## How does electron spill-out enter the work function, and why do facets of one metal differ?

> I am trying to understand the work function of a clean metal in a gate stack. I have read that electrons leak out past the last atomic plane and form a dipole layer, and that this layer raises the energy an electron needs to leave. How do I get the size and the sign of that energy step from the charge density? Why is the rest of the work function the same for every facet? An example for Al(111) with an exponential electron tail would help.

## Answer

In short, with $z$ pointing out of the metal,

$$
\Phi = D-\bar\mu ,\qquad
D=\frac{e^2}{\varepsilon_0}\int_{-\infty}^{\infty} z\,[n(z)-n_+(z)]\,dz .
$$

Here $D$ is the rise in electrostatic energy of an electron from the interior to the vacuum, and $\bar\mu$ is the bulk chemical potential measured from the mean interior electrostatic energy. The surface enters through $D$ alone. The derivation follows.

### Premises and conventions

- The crystal fills the side of negative $z$, and vacuum lies on the side of positive $z$. SI units are used, and $e>0$, so an electron has charge $-e$.
- $n$ is the number density of electrons. $n_+$ is the density of positive charge divided by $e$.
- The surface is laterally periodic. Deep inside, the charge density is that of the periodic, neutral bulk.
- The metal is in equilibrium, so it has one electrochemical potential $\mu$ and no mean electric field deep inside. No field is applied outside.
- $v=-e\phi$ is the electrostatic energy of an electron in the potential $\phi$.

The functions $n(z)$, $n_+(z)$ and $v(z)$ are averages, taken in two steps. The first runs over the surface cell at fixed $z$. The second is a sliding average over the spacing $d$ of the lattice planes parallel to the surface:

$$
\bar f(z)=\frac1d\int_{-d/2}^{d/2} f(z+s)\,ds .
$$

The second step makes the dipole integral meaningful in a crystal. Consider an interior density ripple $\cos Gz$ with $G=2\pi/d$. Without the sliding average, its first moment down to depth $L$ is

$$
\int_{-L}^{0} z\cos Gz\,dz=\frac{1-\cos GL}{G^2}-\frac{L\sin GL}{G}.
$$

The last term swings with an amplitude that grows with $L$, so the moment has no limit. The sliding average of the same ripple over one period is zero, which removes the problem.

Deep inside, the two steps together average over a prism whose base is the surface cell and whose height is $d$. For an unreconstructed surface, this prism has the volume of one primitive cell and tiles the crystal under lattice translations. For a reconstructed surface, its volume is a whole number of primitive cells. The interior limit of $v(z)$ is therefore the cell mean $\bar v$, whatever the facet.

### Step 1: Poisson's equation for the electron energy

Write $q(z)=n(z)-n_+(z)$ for the excess of electrons. The charge density is $-eq$. In Poisson's equation, the lateral derivatives average to zero because the surface is periodic, and the sliding average commutes with $d^2/dz^2$. This leaves

$$
\frac{d^2\phi}{dz^2}=\frac{e\,q}{\varepsilon_0},
\qquad
\frac{d^2v}{dz^2}=-\frac{e^2}{\varepsilon_0}\,q(z). \tag{1}
$$

Define the accumulated excess

$$
S(z)=\int_{-\infty}^{z}q(z')\,dz' .
$$

Since $v'$ vanishes deep inside, one integration of (1) gives

$$
\frac{dv}{dz}=-\frac{e^2}{\varepsilon_0}\,S(z). \tag{2}
$$

The field also vanishes far outside. Equation (2) then requires $S(\infty)=0$, so the surface region as a whole is neutral:

$$
\int_{-\infty}^{\infty}q(z)\,dz=0. \tag{3}
$$

### Step 2: The energy step is a first moment

The step is $D=v(\infty)-\bar v$. Assume that the integral of $S$ converges and that $zS(z)\to0$ at both ends. Integrating (2), and then integrating by parts with $S'=q$, gives

$$
D=-\frac{e^2}{\varepsilon_0}\int_{-\infty}^{\infty}S\,dz
=-\frac{e^2}{\varepsilon_0}\Big[zS\Big]_{-\infty}^{\infty}
+\frac{e^2}{\varepsilon_0}\int_{-\infty}^{\infty}z\,q\,dz .
$$

The boundary term is zero, hence

$$
\boxed{D=\frac{e^2}{\varepsilon_0}\int_{-\infty}^{\infty}z\,[n(z)-n_+(z)]\,dz} \tag{4}
$$

The sign can be read from (4). Moving electrons from smaller to larger $z$ increases the integral, so spill-out raises the vacuum level relative to the interior.

The choice of origin does not matter. Replacing $z$ by $z-b$ changes the integral by $-b\int q\,dz$, which is zero by (3).

### Step 3: Split the work function

The work function $\Phi$ is the energy needed to take an electron from the metal, at its electrochemical potential $\mu$, to rest in the vacuum. The end point lies outside the density tail and far enough away for the image attraction to have vanished. The energy of the electron there is $v(\infty)$, so

$$
\Phi=v(\infty)-\mu .
$$

Add and subtract the interior mean $\bar v$:

$$
\Phi=\underbrace{[v(\infty)-\bar v]}_{D}-\underbrace{[\mu-\bar v]}_{\bar\mu}. \tag{5}
$$

This split becomes useful once $\bar\mu$ is shown to be a bulk quantity.

### Step 4: The second term does not know the facet

Take two half-crystals A and B of the same metal, at the same temperature and strain, that end in different facets. Describe both interiors in coordinates fixed to the crystal axes. Their microscopic charge densities deep inside are then equal.

Let $w=v_A-v_B$ be the difference of the microscopic electrostatic energies there. Both obey Poisson's equation with the same source, so $\nabla^2w=0$. Since neither interior has a mean field, $w$ is also lattice-periodic. Multiply by $w$ and integrate by parts over one cell. The contributions of opposite cell faces cancel, leaving

$$
0=\int_{\rm cell}w\,\nabla^2w\,d^3r=-\int_{\rm cell}|\nabla w|^2\,d^3r .
$$

Thus $\nabla w=0$, and $w$ is a constant $C$. It follows that $\bar v_A-\bar v_B=C$.

The interiors differ by this constant shift of every electron's energy. Such a shift raises the energy of a state with $N$ electrons by $NC$, and so raises the energy per added electron by $C$. Hence $\mu_A-\mu_B=C$ as well, and

$$
\mu_A-\bar v_A=\mu_B-\bar v_B=\bar\mu .
$$

Applying (5) to both facets gives

$$
\boxed{\Phi_A-\Phi_B=D_A-D_B} \tag{6}
$$

The same argument covers a change at one facet. If the surface charge rearranges by $\delta q(z)$ while the interior stays as it was, $\Phi$ changes by $(e^2/\varepsilon_0)\int z\,\delta q\,dz$.

### Step 5: An exponential electron tail

Now choose a model density. The positive background is uniform with density $n_0$ and ends at $z=0$. The electrons decay outside with length $\lambda$ and recover their interior density with length $\ell$:

$$
n(z)=
\begin{cases}
n_0\,(1-a\,e^{z/\ell}), & z<0,\\
n_0\,(1-a)\,e^{-z/\lambda}, & z>0.
\end{cases}
$$

This density is continuous at $z=0$ for any $a$. Neutrality (3) requires the electrons missing inside to equal those found outside:

$$
n_0a\ell=n_0(1-a)\lambda
\quad\Rightarrow\quad
a=\frac{\lambda}{\ell+\lambda}.
$$

The first moment has two parts. Inside, $q$ and $z$ are both negative, so their product is positive. Outside, both are positive. Therefore

$$
\int_{-\infty}^{\infty} zq\,dz
=n_0a\ell^2+n_0(1-a)\lambda^2
=\frac{n_0\lambda\ell^2+n_0\ell\lambda^2}{\ell+\lambda}
=n_0\ell\lambda .
$$

Next, require the slope of $n$ to be continuous too. The inner slope minus the outer slope at $z=0$ is

$$
-\frac{n_0a}{\ell}+\frac{n_0(1-a)}{\lambda}
=n_0\,\frac{\ell-\lambda}{\ell\lambda}.
$$

It vanishes for $\ell=\lambda$, which gives $a=1/2$. A smooth, neutral profile of this form has one free length, and its step is

$$
\boxed{D=\frac{e^2n_0\lambda^2}{\varepsilon_0}} \tag{7}
$$

**Check by the potential.** Measured from $\bar v$, the electron energy is

$$
v(z)-\bar v=
\begin{cases}
\dfrac D2\,e^{z/\lambda}, & z<0,\\
D-\dfrac D2\,e^{-z/\lambda}, & z>0.
\end{cases}
$$

Differentiating twice returns (1) on each side. At $z=0$ both branches have the value $D/2$ and the slope $D/(2\lambda)$. Half of the step therefore lies inside the background edge and half outside.

The plot below shows the electron density and the electron energy across the surface for the smooth profile with $\ell=\lambda$, scaled by $n_0$ and $D$. As the density falls from its interior value to zero, the energy rises from $\bar v$ to the vacuum level, and the two curves cross at the background edge, where each has half its full height.

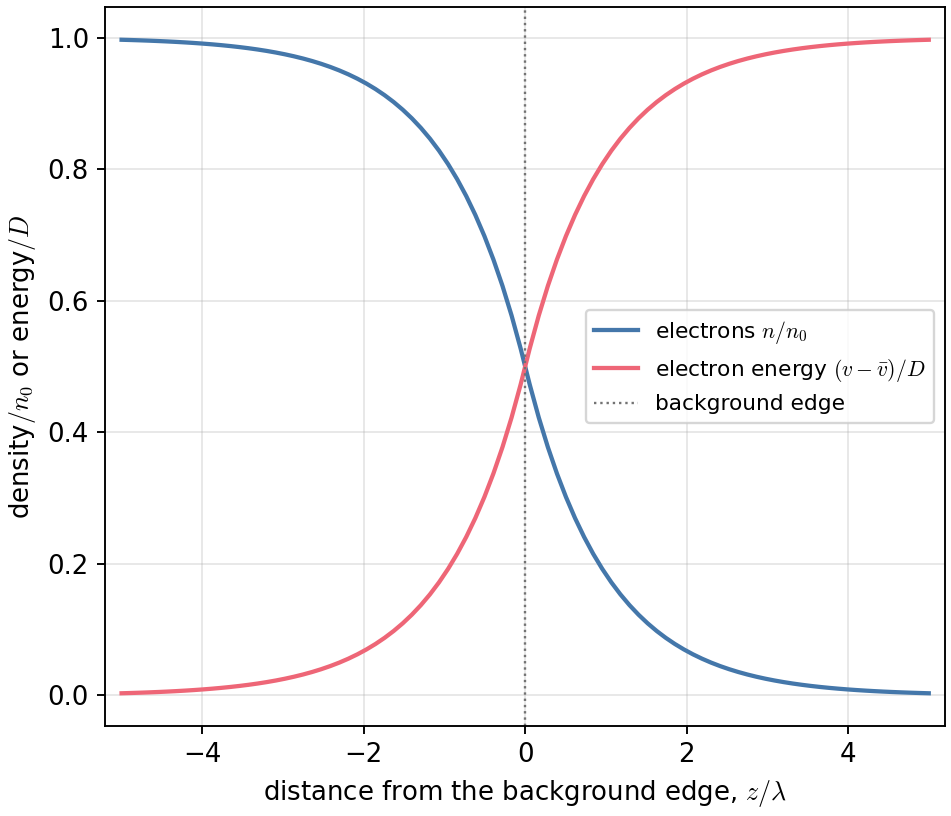

**Check by a capacitor.** The number of electrons per area moved outside is $N_s=n_0\lambda/2$. Their mean position is $+\lambda$, and the mean position of the deficit is $-\lambda$. Two charged sheets $2\lambda$ apart give

$$
D=\frac{e^2}{\varepsilon_0}\,N_s\,(2\lambda)=\frac{e^2n_0\lambda^2}{\varepsilon_0},
$$

in agreement with (7).

For two facets with the same $n_0$, equations (6) and (7) combine to

$$
\Phi_A-\Phi_B=\frac{e^2n_0}{\varepsilon_0}\,(\lambda_A-\lambda_B)(\lambda_A+\lambda_B). \tag{8}
$$

The facet with the longer tail has the larger work function in this model.

### Numerical illustration: Al(111)

The calculation needs a reference facet, an interior density and two tail lengths.

- The reference is the compiled work function of Al(100), 4.31 eV (Tran 2019, temperature not stated). Both facets are taken in the state to which this value belongs.
- The assumed interior electron density is $n_0=$ 180 nm$^{-3}$, the same for both facets.
- The assumed tail lengths are 0.41 Å for (111) and 0.42 Å for (100).

For (111), the number of electrons moved outside is $N_s=$ 3.69 nm$^{-2}$, and the two charge centres lie 0.820 Å apart. Equation (7) gives

$D_{111}=$ 5.48 eV and $D_{100}=$ 5.75 eV.

The reference facet fixes the bulk term through (5):

$\bar\mu=D_{100}-\Phi_{100}=$ 1.44 eV.

The same $\bar\mu$ then serves for (111):

| Facet | $\lambda$ (Å) | $D$ (eV) | $\bar\mu$ (eV) | $\Phi=D-\bar\mu$ (eV) |
|---|---:|---:|---:|---:|
| (100), reference | 0.42 | 5.75 | 1.44 | 4.31 |
| (111), model | 0.41 | 5.48 | 1.44 | 4.04 |

The facet difference is $\Phi_{111}-\Phi_{100}=$ −0.270 eV. It is negative because the assumed (111) tail is the shorter one. Both this difference and the resulting $\Phi_{111}=$ 4.04 eV rest on the assumed density and tail lengths, so they are results of the model and not measured properties of Al(111).